# Overheating of a wafer rim that overhangs the cooled chuck

## 1. The model

A wafer of radius $R$, thickness $t$ and thermal conductivity $\kappa$ lies on a chuck held at the temperature $T_c$. The plasma delivers a steady, uniform heat flux $q$ to its top face. Out to the radius $a$ the back face gives up the flux $h(T-T_c)$, where $h$ is a constant cooling coefficient. The ring $a<r<R$, of width $b=R-a$, overhangs the chuck and loses no heat through its back face.

We take $\kappa$ as constant, leave out radiation, and let no heat cross the cylindrical side face. We also take the temperature $T$ as uniform through the thickness; this is the thin-plate premise, examined in Section 6. The heat balance of a narrow ring is then

$$\kappa t\,\frac1r\frac{d}{dr}\left(r\frac{dT}{dr}\right)+q-h(r)\,(T-T_c)=0, \tag{1}$$

with $h(r)=h$ on the chuck and $h(r)=0$ on the overhang. The slope $dT/dr$ vanishes at the centre and at the rim, and both $T$ and its slope are continuous at $r=a$. The quantity sought is the rim excess $\Delta T=T(R)-T(0)$.

The numerical setting is a silicon wafer of diameter 200 mm in deep etching. Its conductivity is taken as 130 W/(m K), a compiled value (Ioffe Institute, temperature not stated). The other parameters are assumed, so the temperatures below are those of the model:

- thickness $t$ = 0.725 mm;
- heat flux $q$ = 1 W/cm²;
- cooling coefficient $h$ = 1000 W/(m² K);
- overhang $b$ = 2 mm;
- a seal band, the outermost ring of the chuck, of width $w$ = 8 mm and cooling coefficient $h_s$ = 100 W/(m² K).

Until Section 7 the band is treated as if it were cooled as well as the rest of the chuck.

## 2. Dimensional analysis

> **Predict.** Which length and which temperature can be formed from $q$, $h$ and the product $\kappa t$? How many dimensionless groups does the problem have?

Equation (1) is linear in $T-T_c$ with $q$ as its source, so $\Delta T$ is proportional to $q$. Conductivity and thickness enter through the product $\kappa t$, measured in W/K. Dividing this product by $h$ gives an area, and dividing $q$ by $h$ gives a temperature. The natural scales are therefore

$$\lambda=\sqrt{\frac{\kappa t}{h}},\qquad \theta_0=\frac qh. \tag{2}$$

A wafer cooled over its whole back face would sit at the uniform temperature $T_c+\theta_0$. We measure departures from it by $u=(T-T_c-\theta_0)/\theta_0$.

The six quantities $\Delta T$, $q$, $\kappa t$, $h$, $b$ and $a$ involve three independent units: watt, metre and kelvin. By the Buckingham theorem they form three groups, and

$$\frac{\Delta T}{\theta_0}=\Phi(\beta,z),\qquad \beta=\frac b\lambda,\qquad z=\frac a\lambda. \tag{3}$$

Giving up the thin-plate premise makes $t$ a separate length and adds the Biot number $\mathrm{Bi}=ht/\kappa=(t/\lambda)^2$. The seal band adds $\omega=w/\lambda$ and $\eta=h_s/h$.

In the setting, $\lambda$ = 9.71 mm and $\theta_0$ = 10 K. The groups are $\beta$ = 0.206, $z$ = 10.1, Bi = 0.00558, $\omega$ = 0.824 and $\eta$ = 0.10.

## 3. The straight edge

Suppose that $b\ll a$ and $\lambda\ll a$. The temperature then varies over distances short compared with the radius, and we drop the term $(1/r)\,dT/dr$ in (1); Section 5 restores it. With $X=(r-a)/\lambda$, and primes for derivatives with respect to $X$,

$$u''=u\quad(X<0),\qquad u''=-1\quad(0<X<\beta).$$

The boundary conditions are $u\to0$ for $X\to-\infty$ and $u'(\beta)=0$.

> **Predict.** Without solving either equation, find the heat that crosses the edge of the chuck per unit length of that edge.

All the heat that lands on the overhang has to flow inward, so the answer is $qb$. Integrating the overhang equation from the rim gives $u'=\beta-X$, and the value $u'(0)=\beta$ expresses this same heat flow in scaled form.

On the chuck the solution that decays inward is proportional to $e^X$, so its value equals its slope. Continuity then fixes both pieces:

$$u=\beta e^{X}\quad(X<0),\qquad u=\beta+\beta X-\tfrac12X^2\quad(0<X<\beta).$$

The extra cooling on the chuck, $\int_{-\infty}^0u\,dX=\beta$, balances the heat collected by the overhang. At the rim $u$ takes the value

$$G(\beta)=\beta+\tfrac12\beta^2. \tag{4}$$

Multiplying by $\theta_0=q\lambda^2/(\kappa t)$ gives the central result:

$$\boxed{\Delta T=\frac{q\,b\,\lambda}{\kappa t}+\frac{q\,b^2}{2\kappa t}} \tag{5}$$

The first term is the heat $qb$ times the entry resistance $\lambda/(\kappa t)=1/(h\lambda)$, which equals the resistance to the chuck of a cooled strip of width $\lambda$. The second is the same heat times half the lateral resistance $b/(\kappa t)$ of the overhang. The half arises because the heat flow falls linearly from $qb$ at the chuck edge to zero at the rim.

In the setting the two terms are 2.06 K and 0.212 K, and their sum is 2.27 K. Inside the chuck edge the excess decays over the length $\lambda$, whatever the value of $b$.

## 4. Short and long overhangs

> **Predict.** Doubling $h$ halves the interior rise $\theta_0$. Does it also halve the rim excess?

Factoring out each term of (5) in turn displays the two regimes with their corrections:

$$\Delta T=\frac{qb}{\sqrt{\kappa t h}}\left(1+\frac\beta2\right)=\frac{qb^2}{2\kappa t}\left(1+\frac2\beta\right). \tag{6}$$

For $\beta\ll1$ the entry resistance dominates, and the excess is linear in $b$ and proportional to $h^{-1/2}$. For $\beta\gg1$ conduction along the overhang dominates, and the leading term is quadratic in $b$ and independent of $h$. The terms are equal at the crossover $\beta=2$, which in the setting is an overhang of 19.4 mm.

The two terms carry the fractions $2/(2+\beta)$ and $\beta/(2+\beta)$ of the total. Weighting their powers with these fractions gives the local exponent $\partial\ln\Delta T/\partial\ln p$ of each parameter $p$:

| $p$ | Exponent | $\beta\to0$ | $\beta\to\infty$ | Setting |
|---|---|---|---|---|
| $b$ | $2(1+\beta)/(2+\beta)$ | $1$ | $2$ | 1.09 |
| $h$ | $-1/(2+\beta)$ | $-1/2$ | $0$ | −0.453 |
| $\kappa t$ | $-(1+\beta)/(2+\beta)$ | $-1/2$ | $-1$ | −0.547 |

The exponent of $h$ lies between $-1/2$ and $0$, so doubling $h$ divides the excess by less than $\sqrt2$. In the setting it falls from 2.27 K to 1.67 K. Measured against the interior rise, the excess grows with $h$, because $\beta$ does. It overtakes the interior rise at $G(\beta)=1$, that is, at $\beta=\sqrt3-1$.

> **Predict.** A tolerance $\Delta T_*$ is imposed on the rim. Can strong enough cooling make any overhang acceptable?

Put $\tau=\Delta T_*/\theta_0$ and solve $G(\beta)=\tau$ for its positive root:

$$b_{\max}=\lambda\left(\sqrt{1+2\tau}-1\right). \tag{7}$$

For $\tau\ll1$ this is $\lambda\tau(1-\tau/2+\dots)$. For $\tau\gg1$ it is $b_\infty-\lambda+\dots$, where $b_\infty=\lambda\sqrt{2\tau}=\sqrt{2\kappa t\,\Delta T_*/q}$ does not contain $h$. Since $\sqrt{1+2\tau}<1+\sqrt{2\tau}$, the bound $b_{\max}<b_\infty$ holds for every $h$ in (5). For a tolerance of 1 K the setting gives $b_{\max}$ = 0.927 mm and $b_\infty$ = 4.34 mm.

## 5. Large and small radius

> **Predict.** Does the curvature of the edge raise or lower the excess? Does its relative effect vanish as $b\to0$?

Write $\rho=r/\lambda$ and $Z=R/\lambda=z+\beta$. On the overhang, one integration of (1) from the rim gives $\rho\,du/d\rho=(Z^2-\rho^2)/2$. The slope at the chuck edge, $j$, and the rise along the overhang, $V$, follow:

$$j=\frac{Z^2-z^2}{2z}=\beta\left(1+\frac{\beta}{2z}\right),\qquad V=\frac{Z^2}{2}\ln\frac Zz-\frac{Z^2-z^2}{4}.$$

On the chuck, (1) is the modified Bessel equation of order zero. Its solution that is regular at the centre and has the slope $j$ at $\rho=z$ is $u=jI_0(\rho)/I_1(z)$, where $I_n$ is the modified Bessel function of the first kind. Subtracting the value at the centre from the value at the rim gives

$$\Phi(\beta,z)=j\,\frac{I_0(z)-1}{I_1(z)}+V. \tag{8}$$

**Large radius.** For $z\gg1$ the asymptotic series give $I_0/I_1=1+1/(2z)+O(z^{-2})$, while $1/I_1$ is exponentially small. Expanding the logarithm for $\beta\ll z$ gives $V=\tfrac12\beta^2[1+\beta/(3z)+\dots]$. To first order in $1/a$,

$$\Delta T\simeq\frac{qb\lambda}{\kappa t}\left(1+\frac{b+\lambda}{2a}\right)+\frac{qb^2}{2\kappa t}\left(1+\frac{b}{3a}\right). \tag{9}$$

All the corrections are positive. The part $b/(2a)$ comes from $j$: the overhang has more area per unit length of chuck edge than a straight strip has. The part $\lambda/(2a)$ comes from the Bessel functions, which describe heat converging on smaller circles. It survives as $b\to0$, so (5) requires $\lambda\ll a$ as well as $b\ll a$.

In the setting (9) gives 2.40 K and (8) gives 2.41 K. The latter exceeds the straight-edge value by 5.9 %.

> **Predict.** As $h\to0$, the length $\lambda$ diverges and so does (5). Does the difference between rim and centre of a finite wafer diverge too?

**Small radius.** For $z\ll1$ the power series give $(I_0-1)/I_1=(z/2)(1-z^2/16+\dots)$. The leading product $jz/2=(Z^2-z^2)/4$ cancels the second term of $V$, which leaves

$$\Delta T=\frac{q}{\kappa t}\left[\frac{R^2}{2}\ln\frac Ra-\frac{(R^2-a^2)\,z^2}{64}+\dots\right]. \tag{10}$$

The difference tends to a finite limit, although the temperature of the whole wafer diverges as $1/h$. The back-face flux therefore becomes uniform over the chuck, at the value $qR^2/a^2$ set by the total heat balance, and $h$ drops out of the lateral flow.

For $b\ll a$ the limit is $qab/(2\kappa t)$. It meets the first term of (5) at $\lambda=a/2$, so the crossover is $z=2$, or $h=4\kappa t/a^2$. For the dimensions of the setting this coefficient is 39.3 W/(m² K), and the limit of (10) is 10.7 K.

## 6. Thin and thick plates

> **Predict.** Equation (2) makes the decay length vanish as $h\to\infty$. What happens in a plate of finite thickness?

Return to the straight edge, with $x=r-a$, and let $y$ be the depth below the top face. Far inside the chuck the heat flows straight down, and the top face is hotter than the back face by $qt/\kappa=\mathrm{Bi}\,\theta_0$.

A departure $\delta T$ from this state obeys Laplace's equation. It satisfies $\partial_y\delta T=0$ at $y=0$ and $-\kappa\,\partial_y\delta T=h\,\delta T$ at $y=t$. Separation of variables gives modes $e^{\mu x/t}\cos(\mu y/t)$ with

$$\mu\tan\mu=\mathrm{Bi}. \tag{11}$$

The mode that reaches farthest inward belongs to the root in $0<\mu<\pi/2$, and its decay length is $\ell=t/\mu$.

For small Bi, (11) reads $\mu^2(1+\mu^2/3+\dots)=\mathrm{Bi}$, so $\mu^2=\mathrm{Bi}\,(1-\mathrm{Bi}/3+\dots)$. For large Bi, put $\mu=\pi/2-\epsilon$; then $\tan\mu\simeq1/\epsilon$ and $\epsilon\simeq\pi/(2\,\mathrm{Bi})$. The two regimes are

$$\ell\simeq\lambda\left(1+\frac{\mathrm{Bi}}6\right)\quad(\mathrm{Bi}\ll1),\qquad \ell\simeq\frac{2t}{\pi}\left(1+\frac1{\mathrm{Bi}}\right)\quad(\mathrm{Bi}\gg1). \tag{12}$$

The decay length thus levels off at $2t/\pi$. The leading terms cross at $\mathrm{Bi}=\pi^2/4$. The thin plate is the regime $t\ll\lambda$, so the long-overhang form of (6) applies in the window $t\ll\lambda\ll b\ll a$.

The vertical difference $qt/\kappa$, divided by the first term of (5), is $t^2/(b\lambda)$. It is therefore small compared with the rim excess when $b\lambda\gg t^2$. In the setting the vertical difference is 0.0558 K, and $\ell$ exceeds $\lambda$ by 0.093 %.

## 7. The wide seal band

Now give the band $a-w<r<a$ its own coefficient $h_s=\eta h$, with $0\le\eta\le1$. Keep the straight edge, which now also requires $w\ll a$, and move the origin of $X$ to the inner boundary of the band.

> **Predict.** If the band carries no heat to the chuck, is the rim excess the sum of the excesses that band and overhang would cause separately?

An uncooled band is a further piece of overhang, so $b$ is replaced by $b+w$. Then $G(\beta+\omega)=G(\beta)+G(\omega)+\beta\omega$, which exceeds the sum. The cross term is the temperature drop needed to drive the heat of the overhang across the band.

For general $\eta$, (1) becomes $u''=\eta(1+u)-1$ on $0<X<\omega$. The decaying interior solution imposes $u'(0)=u(0)$, and the overhang imposes $u'(\omega)=\beta$. With $m=\sqrt\eta$ and $P=(1-\eta)/\eta$, the solution is

$$u=P+C_1\cosh mX+C_2\sinh mX.$$

The inner condition gives $C_1=mC_2-P$. The outer one then gives $C_2=(\beta/m+P\sinh m\omega)/D$, where $D=\cosh m\omega+m\sinh m\omega$. Adding the rise $\beta^2/2$ along the overhang to $u(\omega)$ yields

$$\frac{\Delta T}{\theta_0}=G(\beta)+(1-\eta)\left[\frac{1-1/D}{\eta}+\frac{\beta\sinh m\omega}{mD}\right]. \tag{13}$$

The hyperbolic functions depend on $m\omega=w/\lambda_s$, where $\lambda_s=\sqrt{\kappa t/h_s}$ is the band's own decay length. In the setting $\lambda_s$ = 30.7 mm.

**Narrow band.** For $\omega\ll1$ we have $D\simeq1+\eta\omega$, and (13) becomes $G(\beta)+(1-\eta)(1+\beta)\,\omega$. Because $dG/d\beta=1+\beta$, this is (4) to first order with the effective overhang $b+(1-\eta)w$.

**Very wide band.** For $m\omega\gg1$ we have $D\simeq\tfrac12(1+m)e^{m\omega}$, and

$$\frac{\Delta T}{\theta_0}\simeq P+\frac\beta m+\frac{\beta^2}2-\frac{2P}{1+m}\,e^{-m\omega}. \tag{14}$$

The first term is the plateau $q/h_s-q/h$ in units of $\theta_0$. The next two reproduce (5) with $\lambda_s$ in place of $\lambda$, so the band has taken over the role of the chuck. The last term shows that this saturation sets in when $w$ is of the order of $\lambda_s$.

**Well-cooled band.** To first order in $1-\eta$ the bracket in (13) is evaluated at $m=1$, where $D=e^\omega$:

$$\frac{\Delta T}{\theta_0}\simeq G(\beta)+(1-\eta)\left[1-e^{-\omega}+\frac\beta2\left(1-e^{-2\omega}\right)\right].$$

> **Predict.** Is $h_s\ll h$ enough for a band of any width to act as an overhang?

**Poorly cooled band.** For small $\eta$ use the series

$$D=1+\eta\left(\omega+\frac{\omega^2}2\right)+\eta^2\left(\frac{\omega^3}6+\frac{\omega^4}{24}\right)+\dots,\qquad \frac{\sinh m\omega}{m}=\omega+\frac{\eta\,\omega^3}6+\dots$$

Inserting them in (13) gives

$$\frac{\Delta T}{\theta_0}\simeq G(\beta+\omega)-\eta\,c_0, \tag{15}$$

$$c_0=\omega+\frac32\omega^2+\frac56\omega^3+\frac5{24}\omega^4+\beta\left(\omega+\omega^2+\frac{\omega^3}3\right).$$

Define the crossover $\eta_*$ as the value at which this tangent falls to the fully cooled result $G(\beta)$:

$$\eta_*=\frac{(1+\beta)\,\omega+\omega^2/2}{c_0}.$$

For a narrow band $\eta_*\to1$. For $\omega\to\infty$ at fixed $\beta$ it falls as $12/(5\omega^2)$, which is the condition $w=\sqrt{12/5}\,\lambda_s$. A wide band therefore acts as an overhang when $w\ll\lambda_s$, a stronger demand than $h_s\ll h$.

In the setting $\eta_*$ = 0.484, and the assumed $\eta$ lies below it. Equation (15) gives 12.9 K, against 13.1 K from (13). The band adds 81 % of what a band with no cooling would add.

## 8. The setting as a whole

Band and curvature can be combined by solving (1) in three zones. Let $z_1=z-\omega$ be the scaled inner radius of the band. Inside it $u=u(z_1)I_0(\rho)/I_0(z_1)$, and on the band

$$u=P+A_1I_0(m\rho)+A_2K_0(m\rho),$$

where $K_0$ is the modified Bessel function of the second kind. Two linear conditions fix $A_1$ and $A_2$: $du/d\rho=u\,I_1(z_1)/I_0(z_1)$ at $\rho=z_1$, and $du/d\rho=j$ at $\rho=z$. The excess is then

$$\frac{\Delta T}{\theta_0}=u(z)+V-\frac{u(z_1)}{I_0(z_1)}. \tag{16}$$

For a band with no cooling, (8) applies instead, with $z_1$ in place of $z$ and $\beta+\omega$ in place of $\beta$.

| Seal band | $\Delta T$, straight edge (K) | $\Delta T$, circular wafer (K) |
|---|---|---|
| cooled like the interior | 2.27 | 2.41 |
| assumed $h_s$ | 13.1 | 14.2 |
| not cooled | 15.6 | 17.0 |

With the assumed band, the rim of the circular wafer is 14.2 K hotter than its centre. This is 5.9 times the excess due to the overhang alone, and it is larger than the interior rise $\theta_0$. The band changes the result more than the curvature does.

The band coefficient $h_s$ runs in the figure from almost zero up to $h$ = 1000 W/(m² K), with $b$ = 2 mm, $w$ = 8 mm and the rest of the setting held fixed. Over this range the excess of the circular wafer falls from about 17.0 K to 2.41 K, and the straight-edge result stays a little below it throughout. The tangent (15) is still close to (13) at the assumed $h_s$, but it reaches the fully cooled value at $\eta_* h$ = 484 W/(m² K), where (13) still lies well above that value.

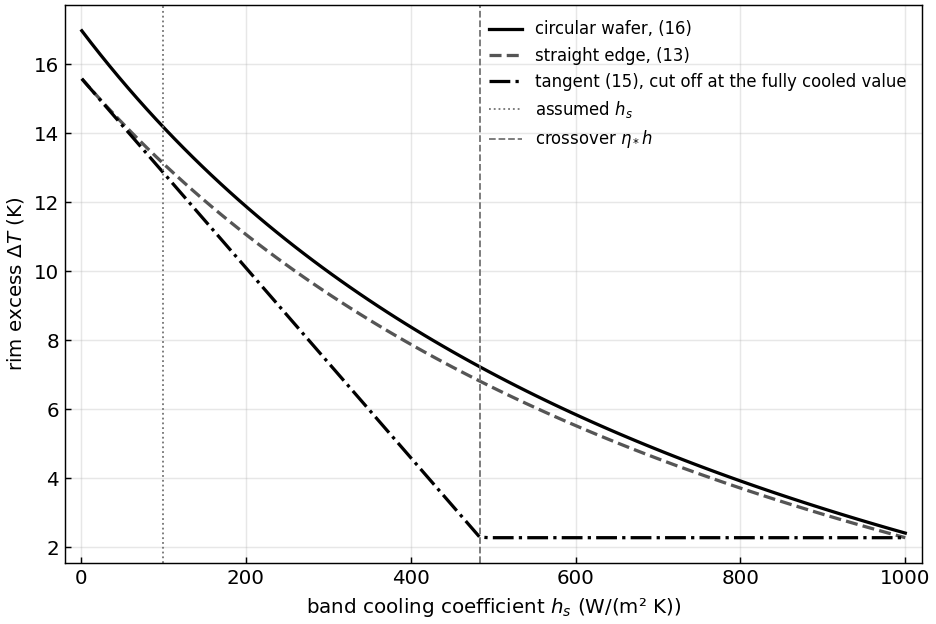

The setting lies as follows relative to the crossovers:

| Group | Value | Crossover | Regime |
|---|---|---|---|
| $\beta$ | 0.206 | $2$ | short overhang |
| $z$ | 10.1 | $2$ | large radius |
| Bi | 0.00558 | $\pi^2/4$ | thin plate |
| $\eta$ | 0.10 | 0.484 | poorly cooled band |
| $w/\lambda_s$ | 0.261 | of order $1$ | band not saturated |

> **Predict.** Rank three changes by how far they lower the rim excess: doubling $h$ at fixed $h_s$, removing the overhang, and halving the width of the band.

Evaluate each with (13), starting from 13.1 K. Doubling $h$ lowers the entry resistance but leaves the lateral resistances of band and overhang as they were, and gives 11.3 K. Removing the overhang gives 9.46 K. Halving the band converts a poorly cooled strip wider than the overhang into a fully cooled one, and gives 7.27 K, the lowest of the three.